OXYGEN PRESSURE LAWS FOR THE VACANCY CONCENTRATION IN AN OXIDE
Solution key

QUESTION

An oxide exchanges oxygen with O2 gas according to

O_O = V(q+) + q e⁻ + ½ O2(gas).   (R)

Here O_O is an oxygen atom on its regular site, V(q+) is an oxygen vacancy of charge +q in units of the elementary charge, and e⁻ is an electron in the conduction band. The charge number q is 0, 1 or 2.

(a) Derive the equilibrium fraction of vacant oxygen sites.
(b) Derive the law of mass action for (R).
(c) Find the pressure law for a neutral vacancy, and for a charged vacancy when an electrode pins the Fermi level.
(d) Find the pressure law and the apparent enthalpy when the vacancies supply all the conduction electrons.
(e) Show how a fixed density of donors connects the laws of (c) and (d).
(f) Apply the neutral law to SiO2 in equilibrium with Si.
(g) Evaluate the result of (f) for a model Si/SiO2 couple.

PREMISES AND CONVENTIONS

P1. The oxide has N equivalent oxygen sites per unit volume, and N does not depend on temperature. A fraction x of them is vacant, so the vacancy concentration is [V] = N x. The vacancies do not interact.

P2. All vacancies are in one charge state q.

P3. The gas is ideal. Its oxygen partial pressure is p, the standard pressure is p° = 1 bar, and P = p/p° is the dimensionless pressure.

P4. The oxide is uniform and free of electric field. Electron energies, including the Fermi level E_F, are counted from the conduction band edge of the oxide. A Fermi level in the gap below this edge is therefore negative.

P5. The conduction band is parabolic with effective mass m, and the electrons are nondegenerate, which means −E_F ≫ kT.

P6. Crystal, gas and electrons are in mutual equilibrium at temperature T. The symbol k is the Boltzmann constant, and β = 1/(kT).

SOLUTION TO (a): FRACTION OF VACANT SITES

Step 1. Count the arrangements. Let m_V of M oxygen sites be vacant. The number of ways to choose them is

W(m_V) = M! / [m_V! (M − m_V)!].

One more vacancy changes this number by the factor

W(m_V + 1)/W(m_V) = (M − m_V)/(m_V + 1).

Take the crystal large enough that m_V is much larger than 1. The 1 in the denominator may then be dropped, and with x = m_V/M the factor becomes (1 − x)/x.

Step 2. Find the free energy change of the crystal. Let g*_q be the change in the Gibbs energy of the crystal when a neutral oxygen atom and q electrons are taken away at a specified site. It includes the vibrational and internal electronic contributions of the vacancy, but not the choice of site. The choice of site contributes −kT ln W to the Gibbs energy. One more vacancy therefore changes the Gibbs energy of the crystal by

g*_q − kT ln[(1 − x)/x] = g*_q + kT ln[x/(1 − x)].

Step 3. Add the reservoirs. The q electrons enter a reservoir at the Fermi level and add q E_F. The oxygen atom enters the gas and adds its chemical potential μ_O. Two oxygen atoms are equivalent to one molecule in equilibrium, so μ_O is half the chemical potential of O2. For an ideal gas at constant temperature, dμ = kT dp/p for each molecule. Integration from p° to p gives

μ_O = ½ μ°(O2) + ½ kT ln P.

Step 4. Set the total change to zero. In equilibrium at fixed temperature and pressure the total Gibbs energy is stationary, hence

g*_q + kT ln[x/(1 − x)] + q E_F + ½ μ°(O2) + ½ kT ln P = 0.

Define the standard free energy of (R), with the electrons placed at the conduction band edge, as

g_q = g*_q + ½ μ°(O2).

Solving for the site ratio gives

x/(1 − x) = P^(−1/2) exp[−β(g_q + q E_F)].   (1)

Step 5. Take the dilute limit. Call the right side of (1) r. Then x = r/(1 + r), and (r − x)/r = x. Replacing x by r thus makes an error which, as a fraction of r, equals x itself. For x ≪ 1,

[V] = N P^(−1/2) exp[−β(g_q + q E_F)].   (2)

The dilute condition x ≪ 1 is a premise of all later results.

SOLUTION TO (b): LAW OF MASS ACTION

Step 1. Relate the Fermi level to the electron density. With two spin states, a parabolic band has the density of states

D(E) = [1/(2π²)] (2m/ħ²)^(3/2) √E,   E ≥ 0.

For nondegenerate electrons the occupation is exp[−β(E − E_F)]. The electron density n is the integral of D(E) times this occupation. Because

∫₀^∞ √E exp(−βE) dE = (√π/2)(kT)^(3/2),

the result is

n = N_c exp(βE_F),   N_c = 2 [m kT/(2πħ²)]^(3/2).   (3)

Step 2. Eliminate the Fermi level. Equation (3) gives exp(−qβE_F) = (N_c/n)^q. Inserting this in (2) and collecting the concentrations on the left yields

[V] n^q P^(1/2) = K_q,   K_q = N N_c^q exp(−βg_q).   (4)

This is the law of mass action for (R). The exponent of n is q because q electrons are released. The exponent of P is ½ because half a molecule is released. K_q has the dimension of a concentration to the power q + 1.

Equation (4) alone does not fix the pressure dependence of [V] for a charged vacancy, since n may also change with pressure. A second condition on n or E_F is needed, and parts (c) to (e) differ in that condition.

SOLUTION TO (c): NEUTRAL VACANCY AND PINNED FERMI LEVEL

Neutral vacancy. For q = 0 the electron density drops out of (4), and

[V] = N exp(−βg_0) P^(−1/2).   (5)

The Fermi level does not appear. The concentration of neutral vacancies is therefore the same for every position of E_F that satisfies the premises.

Charged vacancy, pinned Fermi level. Let an electrode hold E_F at a fixed distance from the conduction band edge of the oxide, and let it supply the compensating charge. The premise P4 is kept, so the vacancy charge is taken to cause no band bending in the region considered. Equation (2) then applies with constant E_F:

[V] ∝ P^(−1/2) exp(−qE_F/kT).   (6)

By (3) the electron density n is constant at fixed temperature, so the pressure exponent is again −1/2. Raising the Fermi level by an energy δ multiplies [V] by exp(−qδ/kT). The sign follows from (R): the electrons released by the vacancy must be placed at a higher energy.

Apparent enthalpy. Define the apparent enthalpy as −∂ln[V]/∂β. Write the standard enthalpy as h_q = ∂(βg_q)/∂β. At fixed P and fixed E_F, equation (2) gives

−∂ln[V]/∂β = h_q + q E_F.   (7)

For the neutral vacancy this reduces to h_0.

SOLUTION TO (d): VACANCIES SUPPLY ALL THE ELECTRONS

Step 1. State charge neutrality. Suppose that the vacancies are the only positive charges and the conduction electrons the only negative charges in the balance. For q = 1 or 2 neutrality requires

n = q [V].   (8)

The Fermi level is now an outcome of the equilibrium.

Step 2. Insert (8) in (4):

[V] (q[V])^q P^(1/2) = K_q,

q^q [V]^(q+1) = K_q P^(−1/2).

Taking the positive root of order q + 1 gives

[V] = (K_q/q^q)^(1/(q+1)) P^(−1/(2(q+1))).   (9)

The pressure exponent is −1/4 for q = 1 and −1/6 for q = 2. The weaker dependence has a direct reason in (4): lower pressure creates vacancies, the vacancies release electrons, and the higher electron density opposes further vacancy formation.

Step 3. Find the apparent enthalpy. Let H_q be the enthalpy defined by the temperature dependence of the mass-action constant,

H_q = −d ln K_q/dβ.

At constant P the logarithm of (9) is

ln[V] = [ln K_q − q ln q]/(q + 1) − ln P/[2(q + 1)].

The terms with ln q and ln P do not depend on β. Hence

−∂ln[V]/∂β = H_q/(q + 1).   (10)

For q = 2 the apparent enthalpy is one third of H_2.

Step 4. Relate H_q to the standard enthalpy. Equation (3) gives N_c ∝ β^(−3/2), and therefore −d ln N_c/dβ = (3/2)kT. Using this in the definition of K_q gives

H_q = h_q + (3/2) q kT.   (11)

The second term is the mean kinetic energy of the q released electrons. Equation (10) contains the complete H_q, including this term.

Step 5. Check the exponents. Let the pressure fall by the factor 2⁶ at constant temperature. Under (5) or (6) the concentration rises by 2³. Under (9) it rises by 2^(3/2) for q = 1 and by 2 for q = 2. In the last case [V] n² also rises by 2 · 2² = 2³, as (4) demands.

SOLUTION TO (e): FIXED DONOR DENSITY

Step 1. Generalise neutrality. Let the oxide contain a fixed density D of singly ionised donors in addition to the vacancies. Neutrality then reads

n = D + q[V].   (12)

Let f = q[V]/n be the share of the conduction electrons that comes from the vacancies. It lies between 0 and 1.

Step 2. Differentiate at constant temperature. The logarithm of (4) gives

d ln[V] + q d ln n = −½ d ln P.

Since D is fixed, (12) gives dn = q d[V]. Division by n yields

d ln n = (q[V]/n) d ln[V] = f d ln[V].

Substitution gives the local pressure exponent

d ln[V]/d ln P = −1/[2(1 + q f)].   (13)

Step 3. Take the limits. If the donors supply nearly all electrons, f tends to 0 and the exponent tends to −1/2. The electron density is then fixed by D, which has the same effect on the exponent as a pinned Fermi level. If the vacancies supply nearly all electrons, f tends to 1 and the exponent tends to −1/(2(q + 1)), in agreement with (9). For q = 2 the exponent thus lies between −1/2 and −1/6.

The plot below shows [V]/D for q = 2 against the scaled pressure P(D³/K_2)², at fixed temperature and fixed donor density D, together with the two limiting laws. With falling pressure the full result passes smoothly from the donor limit, with slope −1/2, to the vacancy limit, with slope −1/6. It lies below both limiting lines, because each of them leaves out part of the electrons.

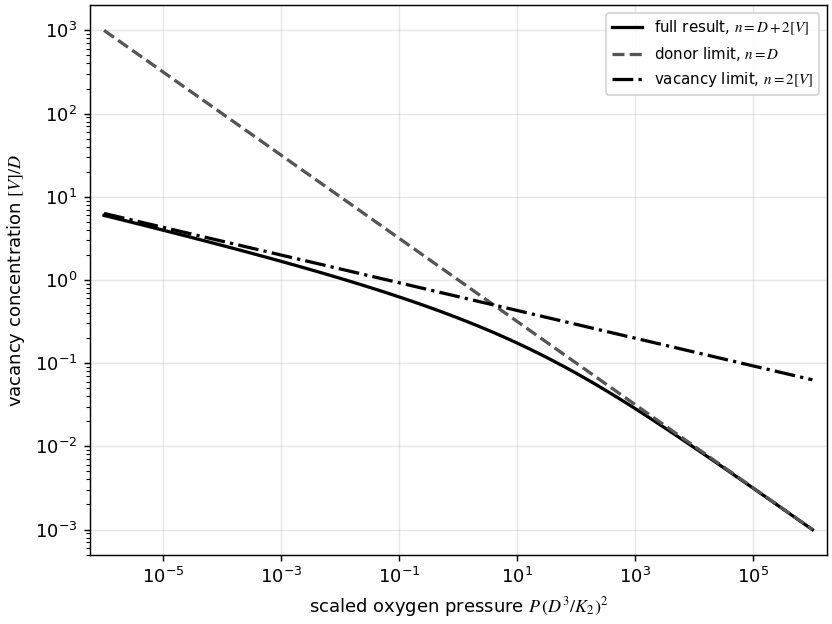

Summary of the pressure exponents:

Neutral vacancy: −1/2
Charged vacancy, E_F pinned: −1/2
q = 1, n = [V]: −1/4
q = 2, n = 2[V]: −1/6

SOLUTION TO (f): SiO2 IN EQUILIBRIUM WITH Si

Additional premises. The vacancies in SiO2 are neutral. Si and SiO2 are both present, and each has the chemical potential of its pure phase. The small vacancy content of the oxide is thus taken not to change μ(SiO2).

Step 1. Find the oxygen pressure of the couple. The two solids exchange oxygen by

Si + O2(gas) = SiO2.

Equilibrium requires μ(Si) + μ(O2) = μ(SiO2). Let Δ be the standard Gibbs energy of this reaction per SiO2 formula unit,

Δ = μ(SiO2) − μ(Si) − μ°(O2).

With μ(O2) = μ°(O2) + kT ln P, the coexistence pressure p_c obeys

P_c = p_c/p° = exp(Δ/kT).   (14)

At a given temperature the couple therefore fixes the oxygen pressure, and with it μ_O = ½[μ°(O2) + Δ].

Step 2. Insert the pressure in the neutral law. Since P_c^(−1/2) = exp(−Δ/2kT), equation (5) becomes

[V]_c = N exp[−(g_0 + Δ/2)/kT].   (15)

For negative Δ the couple lowers the free energy of vacancy formation by |Δ|/2 relative to O2 at the standard pressure.

Step 3. Check with a reaction without gas. Add half of the oxidation reaction to (R) with q = 0:

O_O + ½ Si = V(0) + ½ SiO2.

The gas cancels. The standard free energy of the sum is g_0 + Δ/2, which is the energy in (15). The factor ½ appears because one oxygen atom oxidises half a silicon atom to SiO2.

Step 4. Find the direction of the limit. The Gibbs energy change for the decomposition SiO2 → Si + O2 is −Δ + kT ln P = kT ln(P/P_c). It is negative for p < p_c, so the oxide is then unstable against decomposition into Si and O2. Because (5) decreases with increasing pressure, [V]_c is the largest neutral vacancy concentration that (5) allows at this temperature while SiO2 is stable against this decomposition.

Step 5. Find the apparent enthalpy along the couple. Write g_0 = h_0 − T s_0 and Δ = −(A − B T), with h_0, s_0, A and B independent of temperature. Equation (15) becomes

ln[V]_c = ln N − (h_0 − A/2)/kT + (s_0 − B/2)/k.

Hence

−d ln[V]_c/dβ = h_0 − A/2.   (16)

This differs from the constant-pressure value h_0, because p_c itself changes with temperature.

SOLUTION TO (g): NUMERICAL ILLUSTRATION

Data. The temperature is T = 1200 K. The other data are assumed parameters of a model Si/SiO2 couple:

oxygen site density N = 4 × 10²² cm⁻³
vacancy formation enthalpy h_0 = 6 eV
vacancy formation entropy s_0 = 1.2 meV/K
oxidation parameter A = 9.5 eV
oxidation parameter B = 2 meV/K

The enthalpy h_0 and entropy s_0 refer to reaction (R) for q = 0, with the released oxygen as O2 at p°.

Step 1. Evaluate the free energies. The thermal energy is kT = 0.1034 eV. The vacancy formation free energy at the standard oxygen pressure is

g_0 = h_0 − T s_0 = 4.56 eV.

The oxidation free energy is

Δ = −(A − B T) = −7.10 eV.

Step 2. Evaluate the coexistence pressure. Equation (14) gives

p_c = p° exp(Δ/kT) = 1.52 × 10⁻³⁰ bar.

Step 3. Evaluate the vacancy concentration. The formation free energy at the couple is

g_0 + Δ/2 = 1.01 eV.

The vacant site fraction is

x = exp[−(g_0 + Δ/2)/kT] = 5.73 × 10⁻⁵.

This is below one thousandth, so the dilute premise is met to that accuracy. Equation (15) gives

[V]_c = N x = 2.29 × 10¹⁸ cm⁻³.

Step 4. Check through the pressure law. At the standard oxygen pressure, (5) gives 2820 cm⁻³ for the same model. The factor P_c^(−1/2) is 8.12 × 10¹⁴. Their product is again 2.29 × 10¹⁸ cm⁻³.

Step 5. Evaluate the apparent enthalpy. Along the couple, (16) gives h_0 − A/2 = 1.25 eV, whereas at constant oxygen pressure the value is h_0 = 6 eV.

Result: the model oxide in equilibrium with silicon at 1200 K contains 2.29 × 10¹⁸ neutral oxygen vacancies per cm³, whatever the position of the Fermi level within the premises.